# Flat-plane condition and the frozen-orbital Hartree–Fock error in the Na 3s shell

## Statement

A frozen Na⁺ core sets the zero of energy and carries zero, one or two valence electrons. The Hamiltonian commutes with the electron number and the total spin. Let $a$ and $b$ be the mean numbers of spin-up and spin-down valence electrons, $n=a+b$, and let $E(a,b)$ be the lowest mean energy of any ensemble with these means. With $E_k$ the lowest energy of $k$ valence electrons, the ionisation energy is $I=-E_1$ and the electron affinity is $A=E_1-E_2$. We take $I>A$ and a doublet as the one-electron ground level.

**Flat planes.** On the square $0\le a,b\le1$,

$$E(a,b)=\begin{cases}-In, & n\le 1,\\ -I-A(n-1), & n\ge 1.\end{cases}\tag{1}$$

The slope with respect to $n$ jumps by $I-A$ along $a+b=1$.

**Tiling.** Each plane coincides with $E$ on a polygon, its tile. The lower tile is the triangle $(0,0)$, $(1,0)$, $(0,1)$. If the two-electron ground level is a singlet, the upper tile is the triangle $(1,0)$, $(1,1)$, $(0,1)$. If it is a triplet, the upper tile is the trapezoid $(1,0)$, $(2,0)$, $(0,2)$, $(0,1)$, and $A$ in (1) is the affinity for forming the triplet.

**Hartree–Fock error.** Let the frozen 3s orbital have one-electron energy $h$ and Coulomb self-integral $J>0$. With the occupations $a$ and $b$ placed in this orbital,

$$E_{\mathrm{HF}}=h(a+b)+Jab.\tag{2}$$

If the one- and two-electron ground states are the frozen configurations $3s^1$ and $3s^2$, then

$$E_{\mathrm{HF}}-E=J\,[\,ab-\max(0,a+b-1)\,],\tag{3}$$

which is largest, $J/4$, at $a=b=\tfrac12$.

## Model

Two electrons in one spatial orbital form a singlet, so a triplet needs a second orbital. We add to the 3s orbital, labelled $s$, one orbital $p$ lying higher by $\Delta>0$, and define

$$\hat H=h(\hat n_s+\hat n_p)+\Delta\hat n_p+J(\hat n_{s\uparrow}\hat n_{s\downarrow}+\hat n_{p\uparrow}\hat n_{p\downarrow})+U\hat n_s\hat n_p-K\left(2(\hat{\mathbf S}_s\cdot\hat{\mathbf S}_p)+\tfrac12\hat n_s\hat n_p\right).$$

Here $\hat n$ denotes occupation operators and $\hat{\mathbf S}$ spin operators in units of $\hbar$. The direct and exchange integrals between the orbitals obey $U>K>0$. The one-electron ground level is the 3s doublet, so $E_1=h$ and $I=-h$.

With one electron in each orbital, $\hat{\mathbf S}_s\cdot\hat{\mathbf S}_p$ equals $\tfrac14$ in the triplet and $-\tfrac34$ in the singlet. The $3s^2$ singlet and the $sp$ triplet therefore have the energies

$$E_{\mathrm S}=2E_1+J,\qquad E_{\mathrm T}=2E_1+\Delta+U-K.$$

The remaining two-electron states have the energies $2E_1+\Delta+U+K$ and $E_{\mathrm S}+2\Delta$; since $K>0$ and $\Delta>0$, neither is the ground level. The triplet is the ground level for $\Delta<\Delta_c=J-U+K$. We define

$$\delta=E_{\mathrm S}-E_2=\max(0,\Delta_c-\Delta),$$

so that $A=-h-J+\delta$ and $I-A=J-\delta$. This difference equals the smaller of $J$ and $\Delta+U-K$ and is positive.

The assumed parameters are $I=5$ eV, $J=4$ eV, $U=3$ eV, $K=0.5$ eV and $\Delta=1$ eV. All numerical results belong to this model, not to the sodium atom. The threshold is $\Delta_c=1.50$ eV, so the two-electron ground level is the triplet.

## A wrong attempt

**The following argument is wrong, and so is its answer.**

1. The 3s orbital lies lowest. The corners $(0,0)$, $(1,0)$ and $(0,1)$ are the empty shell and the two components of the 3s doublet, with energies $0$, $-I$ and $-I$.
2. The corner $(1,1)$ has one electron of each spin and is thus the filled shell $3s^2$. The two triangles spanned by these four states tile the ground-state surface over the square.
3. The affinity is then $A_{\mathrm S}=-h-J=1$ eV, and linear interpolation on the upper triangle gives $\tilde E=-I-A_{\mathrm S}(n-1)$.
4. Hence $\tilde E(\tfrac34,\tfrac34)=-5.50$ eV, the slope jump is $J=4$ eV, and the Hartree–Fock error follows (3) and vanishes at $(1,1)$.

## The symptom

A mixture of two ensembles is again an ensemble, and its energy and spin populations are the weighted means of theirs. The minimum $E(a,b)$ is therefore convex, and in particular

$$E(1,1)\le\tfrac12\,[E(2,0)+E(0,2)].$$

The triplet components with spin projection $M=+1$ and $M=-1$ sit at $(2,0)$ and $(0,2)$. Their equal mixture has $a=b=1$ and energy $E_{\mathrm T}=-6.50$ eV. The attempt gives $\tilde E(1,1)=E_{\mathrm S}=-6$ eV, which is higher. An admissible ensemble thus lies below the claimed minimum.

## The faulty line

Line 2 is at fault. For two electrons, $a=b=1$ fixes the mean projection $\langle M\rangle=0$ and leaves the total spin open. The triplet has an $M=0$ component, degenerate with $M=\pm1$ because $\hat H$ commutes with the total spin. The two-electron ground level thus spans the whole segment from $(2,0)$ to $(0,2)$. The point $(1,1)$ is the midpoint of an edge of the upper tile, and the $3s^2$ state lies above that edge by $\delta$.

## Mended derivation

**Lower bound.** Let $w_k$ be the total weight of the $k$-electron states in an ensemble. Then $w_0+w_1+w_2=1$ and $w_1+2w_2=n$, and

$$\langle\hat H\rangle\ge w_1E_1+w_2E_2=-In+(I-A)\,w_2 .$$

The conditions $w_2\ge0$ and $w_0=1-n+w_2\ge0$ give $w_2\ge\max(0,n-1)$. Since $I>A$,

$$E(a,b)\ge-In+(I-A)\max(0,n-1).\tag{4}$$

The right side is the expression in (1). Equality requires that $w_2$ take its smallest value and that every state in the ensemble belong to the ground level of its electron number.

**Where the bound is reached.** For $n\le1$, the empty shell and the two doublet components with weights $1-n$, $a$ and $b$ reach it. This gives the lower triangle.

For $1\le n\le2$ the weights must be $w_1=2-n$ and $w_2=n-1$. Let the two-electron ground level have spin $S$. Mixing the components of each multiplet yields every value of $a-b=2\langle M\rangle$ in the range

$$|a-b|\le(2-n)+2(n-1)S.$$

For $S=0$ this reads $|a-b|\le2-n$, that is $a\le1$ and $b\le1$: the upper triangle. For $S=1$ it reads $|a-b|\le n$, that is $a\ge0$ and $b\ge0$: the trapezoid. An ensemble that realises the trapezoid mixes the fully spin-up and fully spin-down states in the ratio $a:b$ at each of the two electron numbers.

Both tiles contain the upper half of the square, which proves (1) and the tiling. In the triplet case the upper plane continues across $a=1$ and $b=1$ without a crease.

**Hartree–Fock surface.** The frozen 3s orbital contributes the one-electron energy $hn$, the Hartree energy $J(a+b)^2/2$ and the exchange energy $-J(a^2+b^2)/2$. Their sum is (2). Subtracting (1), with $I=-h$ and $I-A=J-\delta$, gives

$$E_{\mathrm{HF}}-E=J\,[\,ab-\max(0,n-1)\,]+\delta\max(0,n-1).\tag{5}$$

For $\delta=0$ this is (3).

The bracket equals $ab$ for $n\le1$ and $(1-a)(1-b)$ for $n\ge1$. At fixed $n$ both products are largest at $a=b$. On this diagonal the error rises as $Jn^2/4$ up to $n=1$ and then equals $J(2-n)^2/4+\delta(n-1)$. The latter function is convex, so its maximum lies at $n=1$ or $n=2$. Hence

$$\max_{0\le a,b\le1}\,(E_{\mathrm{HF}}-E)=\max(J/4,\ \delta).$$

The maximum lies at $(\tfrac12,\tfrac12)$ for $\delta<J/4$ and at $(1,1)$ for $\delta>J/4$.

## Size of the error

The wrong surface agrees with (1) on the lower triangle. Over the square it is too high by

$$\tilde E-E=\delta\max(0,n-1).$$

For $\Delta=1$ eV the affinity is $A=1.50$ eV and $E(\tfrac34,\tfrac34)=-5.75$ eV. The attempt is too high by 0.250 eV at that point and by $\delta=0.500$ eV at $(1,1)$, where it misses the whole Hartree–Fock error. It overstates the slope jump of 3.50 eV by 14 %.

The table adds two further assumed spacings, with the other parameters unchanged. All energies are in eV.

| $\Delta$ | Two-electron ground level | Upper tile | Slope jump $J-\delta$ | Error $\delta$ of the attempt at $(1,1)$ | Largest Hartree–Fock error |
|---|---|---|---|---|---|
| 2 | singlet | triangle | 4.00 | 0 | 1.00 at $(\tfrac12,\tfrac12)$ |
| 1 | triplet | trapezoid | 3.50 | 0.50 | 1.00 at $(\tfrac12,\tfrac12)$ |
| 0.25 | triplet | trapezoid | 2.75 | 1.25 | 1.25 at $(1,1)$ |

In the first row $3s^2$ is the ground state, and the two triangles and (3) hold. In the second row the attempt has the wrong upper plane but the right maximum of the Hartree–Fock error. In the third row $\delta>J/4$, and it also has the wrong height and position of that maximum.

The plot below follows the slope jump, the error $\delta$ of the attempt and the largest Hartree–Fock error as functions of $\Delta$, at fixed $J=4$ eV, $U=3$ eV and $K=0.5$ eV. Below $\Delta_c=1.50$ eV the triplet is the ground level, and as $\Delta$ decreases, $\delta$ grows linearly while the slope jump falls from $J$ by the same amount. The largest Hartree–Fock error stays at $J/4$ down to $\Delta=\Delta_c-J/4=0.50$ eV and coincides with $\delta$ at smaller spacings.

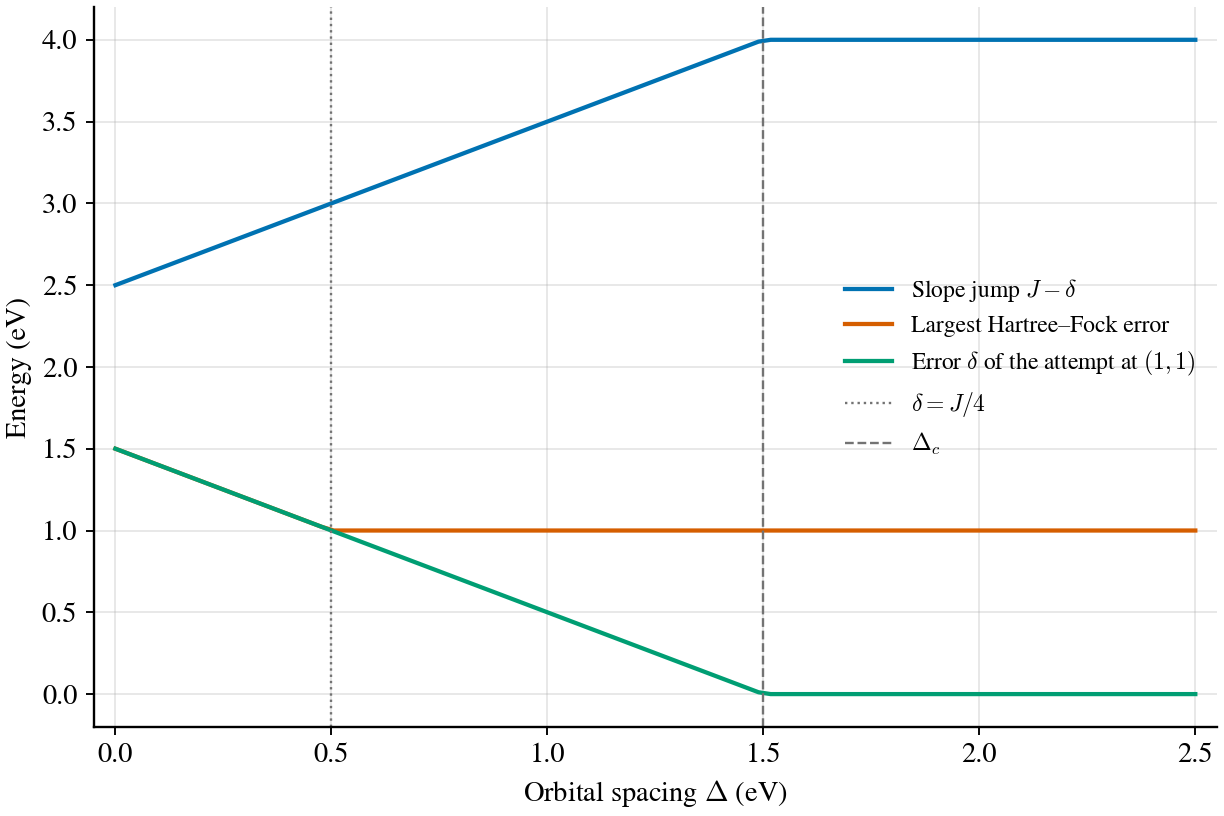

